# High-low frequency capacitance formula for the interface-state density

## Problem

A metal gate, a dielectric stack containing HfO$_2$ and a silicon substrate form a capacitor. Its small-signal capacitance is read at the same gate bias $V_G$ at a low frequency ($C_{LF}$) and at a high frequency ($C_{HF}$).

(a) Relate the gate voltage to the band bending in the silicon.
(b) Find the capacitance contributed by interface states.
(c) Derive the interface-state density from $C_{LF}$, $C_{HF}$ and the stack capacitance $C_{ox}$.
(d) Find the error of the result to first order in the errors of these three capacitances.
(e) Evaluate the result for an equivalent oxide thickness of 1.2 nm and identify the largest error.

## Premises and conventions

All charges and capacitances are per unit area, and $q>0$ is the elementary charge. The band bending $\psi_s$ is the potential of the silicon surface relative to the silicon bulk; it is positive when the bands bend downward. The density $D_{it}(E)$ counts interface states per unit area and unit energy.

1. The problem is one-dimensional. The stack is a linear dielectric, and its internal charges and dipoles stay constant during both readings. The gate is an ideal metal.
2. The dc bias is set slowly enough for the interface states to be in equilibrium with the silicon at each bias, in both readings. A small ac voltage is added to it.
3. All interface states follow the ac voltage at the low frequency, and none follow it at the high frequency.
4. The silicon charge $Q_s$ follows the ac voltage at both frequencies with the same capacitance $C_s=-dQ_s/d\psi_s>0$. The bias is taken in depletion, where majority carriers supply this response and the minority-carrier response is neglected.
5. Leakage through the stack and series resistance are neglected.
6. $D_{it}$ is constant over the energy interval in which the occupation changes from full to empty.

## Solution

### (a) Gate voltage and band bending

Let $x$ run from the gate ($x=0$) to the silicon interface ($x=d$). With gate charge $Q_G$ and constant charge density $\rho(x)$ in the stack, Gauss's law gives the field $\mathcal E$:

$$\kappa(x)\varepsilon_0\,\mathcal E(x)=Q_G+\int_0^x\rho(x')\,dx'.$$

Here $\kappa$ is the relative permittivity. Integrating the field gives the voltage across the stack,

$$V_{ox}=\int_0^d\mathcal E\,dx=\frac{Q_G}{C_{ox}}+V_\rho,\qquad \frac1{C_{ox}}=\int_0^d\frac{dx}{\kappa(x)\varepsilon_0}.$$

The term $V_\rho$ comes from $\rho$ alone and is constant by premise 1. The work-function difference and the dipole steps add another constant. With both constants collected in $V_0$,

$$V_G=V_0+\frac{Q_G}{C_{ox}}+\psi_s. \tag{1}$$

The structure is neutral as a whole. If $Q_{it}$ is the interface-state charge and $Q_\rho=\int_0^d\rho\,dx$, then

$$Q_G=-Q_s-Q_{it}-Q_\rho. \tag{2}$$

### (b) Capacitance of the interface states

Measure $E$ from the valence-band edge at the interface, and let $u$ be the Fermi level on this scale. A downward bending $\psi_s$ lowers the band edge by $q\psi_s$ while the Fermi level stays fixed, so

$$u=u_b+q\psi_s,$$

where $u_b$ is the value in the bulk. The equilibrium occupation of a state is

$$f(E-u)=\frac1{1+e^{(E-u)/kT}}.$$

A degeneracy factor shifts the effective level energy and is taken to be included in $E$.

Each captured electron changes the charge of a state by $-q$, whether the state is a donor or an acceptor. Hence

$$Q_{it}=Q_{it,0}-q\int D_{it}(E)\,f(E-u)\,dE,$$

where $Q_{it,0}$ is the charge with all states empty. Define $C_{it}=-dQ_{it}/d\psi_s$. Since $du/d\psi_s=q$ and $\partial f/\partial u=-\partial f/\partial E$,

$$C_{it}=q^2\int D_{it}(E)\,w(E-u)\,dE,\qquad w=-\frac{\partial f}{\partial E}=\frac{1}{4kT\cosh^2[(E-u)/2kT]}. \tag{3}$$

The weight $w$ is positive, and its integral over all energies is $f(-\infty)-f(\infty)=1$. The part within $4kT$ of the Fermi level is $\tanh 2=$ 0.964. By premise 6, $D_{it}$ can be taken out of the integral:

$$C_{it}=q^2D_{it}(u). \tag{4}$$

Without premise 6, equation (3) shows that $C_{it}/q^2$ is the average of $D_{it}$ with weight $w$.

**Unit convention.** Equation (4) holds with $D_{it}$ per joule and unit area. A density quoted per electronvolt is converted with $1\ \mathrm{eV}=q\times 1\ \mathrm V$.

### (c) The two readings and their combination

**Equal bias means equal band bending.** In the dc state, (1) and (2) give

$$V_G=V_0-\frac{Q_s(\psi_s)+Q_{it}(\psi_s)+Q_\rho}{C_{ox}}+\psi_s,$$

$$\frac{dV_G}{d\psi_s}=1+\frac{C_s+C_{it}}{C_{ox}}>0.$$

The gate voltage therefore rises strictly with $\psi_s$, and one $V_G$ belongs to one $\psi_s$. By premise 2 this dc relation applies to both readings. Thus $C_s$ has the same value in both, by premise 4.

**Low frequency.** For a small change $\delta\psi_s$, both charges respond. Since $Q_\rho$ is constant, (2) gives

$$\delta Q_G=(C_s+C_{it})\,\delta\psi_s.$$

Equation (1) gives $\delta V_G=\delta Q_G/C_{ox}+\delta\psi_s$. Dividing by $\delta Q_G$ and using $C_{LF}=\delta Q_G/\delta V_G$,

$$\frac1{C_{LF}}=\frac1{C_{ox}}+\frac1{C_s+C_{it}}. \tag{5}$$

**High frequency.** The states keep their dc occupation during the ac cycle, so $\delta Q_{it}=0$ and $\delta Q_G=C_s\,\delta\psi_s$. The same division gives

$$\frac1{C_{HF}}=\frac1{C_{ox}}+\frac1{C_s}. \tag{6}$$

**Removing the stack capacitance.** Let $A=C_s+C_{it}$ and $B=C_s$. Equations (5) and (6) become

$$A=\left(\frac1{C_{LF}}-\frac1{C_{ox}}\right)^{-1},\qquad B=\left(\frac1{C_{HF}}-\frac1{C_{ox}}\right)^{-1}.$$

Subtraction eliminates the unknown $C_s$. With (4),

$$\boxed{q^2D_{it}=\left(\frac1{C_{LF}}-\frac1{C_{ox}}\right)^{-1}-\left(\frac1{C_{HF}}-\frac1{C_{ox}}\right)^{-1}} \tag{7}$$

**Equivalent form.** The two terms are $C_{ox}C_{LF}/(C_{ox}-C_{LF})$ and $C_{ox}C_{HF}/(C_{ox}-C_{HF})$. Over the common denominator, the products $C_{LF}C_{HF}$ cancel, leaving

$$q^2D_{it}=\frac{C_{ox}^2\,(C_{LF}-C_{HF})}{(C_{ox}-C_{LF})(C_{ox}-C_{HF})}. \tag{8}$$

Equations (5) and (6) imply that both readings lie below $C_{ox}$, so the denominator is positive. Equal readings give $D_{it}=0$. For $C_{ox}\to\infty$ at fixed readings, $q^2D_{it}$ tends to $C_{LF}-C_{HF}$.

### (d) Propagation of errors

Differentiate $1/A=1/C_{LF}-1/C_{ox}$:

$$-\frac{dA}{A^2}=-\frac{dC_{LF}}{C_{LF}^2}+\frac{dC_{ox}}{C_{ox}^2}.$$

Introduce the relative errors $r_L=dC_{LF}/C_{LF}$, $r_H=dC_{HF}/C_{HF}$ and $r_{ox}=dC_{ox}/C_{ox}$. Substituting $1/C_{LF}=1/A+1/C_{ox}$ gives

$$dA=A\left(1+\frac{A}{C_{ox}}\right)r_L-\frac{A^2}{C_{ox}}\,r_{ox}.$$

The same steps for $B$ give

$$dB=B\left(1+\frac{B}{C_{ox}}\right)r_H-\frac{B^2}{C_{ox}}\,r_{ox}.$$

Now $C_{it}=A-B$, and

$$A^2-B^2=(A-B)(A+B)=C_{it}(2C_s+C_{it}).$$

Subtracting $dB$ from $dA$ and dividing by $C_{it}$ gives

$$\frac{dD_{it}}{D_{it}}=\frac{A(1+A/C_{ox})}{C_{it}}\,r_L-\frac{B(1+B/C_{ox})}{C_{it}}\,r_H-\frac{2C_s+C_{it}}{C_{ox}}\,r_{ox}. \tag{9}$$

The equivalent oxide thickness $t$ is defined by $C_{ox}=\kappa_{ref}\varepsilon_0/t$, where $\kappa_{ref}$ is a fixed reference permittivity. Therefore $r_{ox}=-dt/t$, and the last term of (9) becomes

$$\left(\frac{dD_{it}}{D_{it}}\right)_{t}=\frac{2C_s+C_{it}}{C_{ox}}\frac{dt}{t}=\frac{(2C_s+C_{it})\,dt}{\kappa_{ref}\varepsilon_0}. \tag{10}$$

A thickness taken too large makes the extracted density too large. For given $C_s$, $C_{it}$ and absolute thickness error $dt$, this contribution is independent of $t$.

### (e) Numerical illustration

Consider a model HfO$_2$ stack with $t=$ 1.2 nm and an assumed reference permittivity $\kappa_{ref}=$ 3.9. The made-up readings, taken at one gate bias in depletion, are

- $C_{LF}=$ 5 × 10⁻⁷ F/cm$^2$,
- $C_{HF}=$ 3 × 10⁻⁷ F/cm$^2$.

The assumed error bounds are 0.1 nm for $t$ and 0.2 % for each capacitance reading.

**Stack capacitance.**

$$C_{ox}=\frac{\kappa_{ref}\varepsilon_0}{t}$$

This gives $C_{ox}=$ 2.88 × 10⁻⁶ F/cm$^2$.

**Corrected capacitances.** Removing $C_{ox}$ from each reading gives

- $A=C_s+C_{it}=$ 6.05 × 10⁻⁷ F/cm$^2$,
- $B=C_s=$ 3.35 × 10⁻⁷ F/cm$^2$.

Their difference is $C_{it}=$ 2.70 × 10⁻⁷ F/cm$^2$.

**Density.** Dividing by $q^2$ and converting joules to electronvolts,

$D_{it}=$ **1.69 × 10¹² eV$^{-1}$ cm$^{-2}$**.

**Error contributions.** The magnitudes of the terms in (9), at the assumed bounds, are:

| Source | Relative error of $D_{it}$ |
|---|---|
| $C_{ox}$, through $t$ | 2.7 % |
| $C_{LF}$ | 0.54 % |
| $C_{HF}$ | 0.28 % |

The contribution of $C_{ox}$ exceeds the sum of the other two. In this model the error of $C_{ox}$ therefore dominates, even if the two reading errors add with the same sign.

$C_{HF}$ is varied in the plot of the three error contributions, with $C_{LF}=$ 5 × 10⁻⁷ F/cm$^2$, $t=$ 1.2 nm and the error bounds of 0.1 nm and 0.2 % held fixed. The contribution of $C_{ox}$ changes slowly and is the largest at the reading used here. As $C_{HF}$ approaches $C_{LF}$, the contributions of the two readings rise steeply and overtake it.

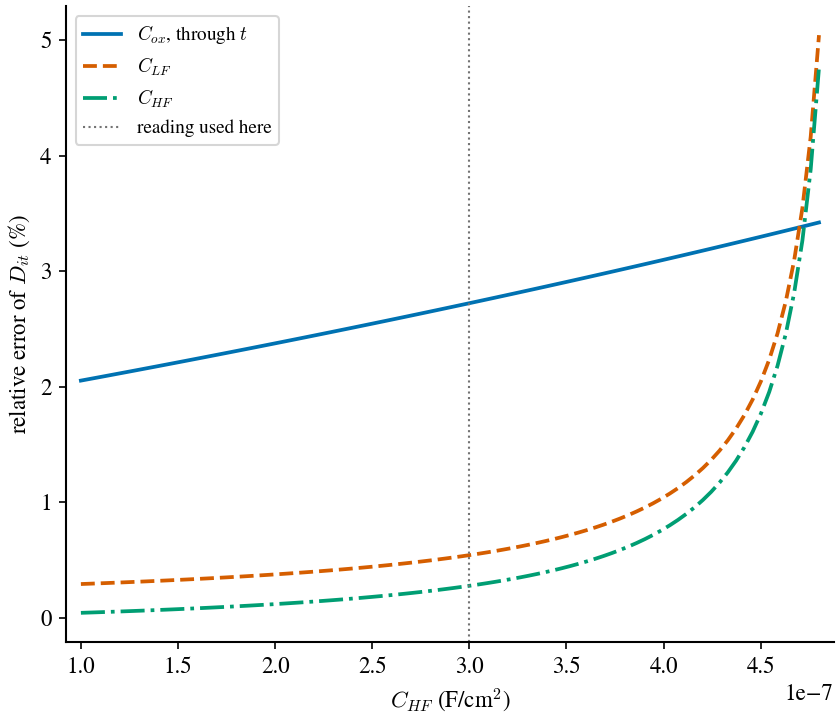

**Check with finite changes of thickness.** Keeping the readings fixed and inserting the limits of $t$ directly into (7) gives:

| $t$ (nm) | $C_{ox}$ (F/cm$^2$) | $D_{it}$ (eV$^{-1}$ cm$^{-2}$) |
|---|---|---|
| 1.1 | 3.14 × 10⁻⁶ | 1.64 × 10¹² |
| 1.2 | 2.88 × 10⁻⁶ | 1.69 × 10¹² |
| 1.3 | 2.66 × 10⁻⁶ | 1.73 × 10¹² |

The density increases with the assumed thickness, as (10) requires. Half the difference between the last and first densities, divided by the middle one, is 2.7 %, in agreement with the first-order contribution of $C_{ox}$.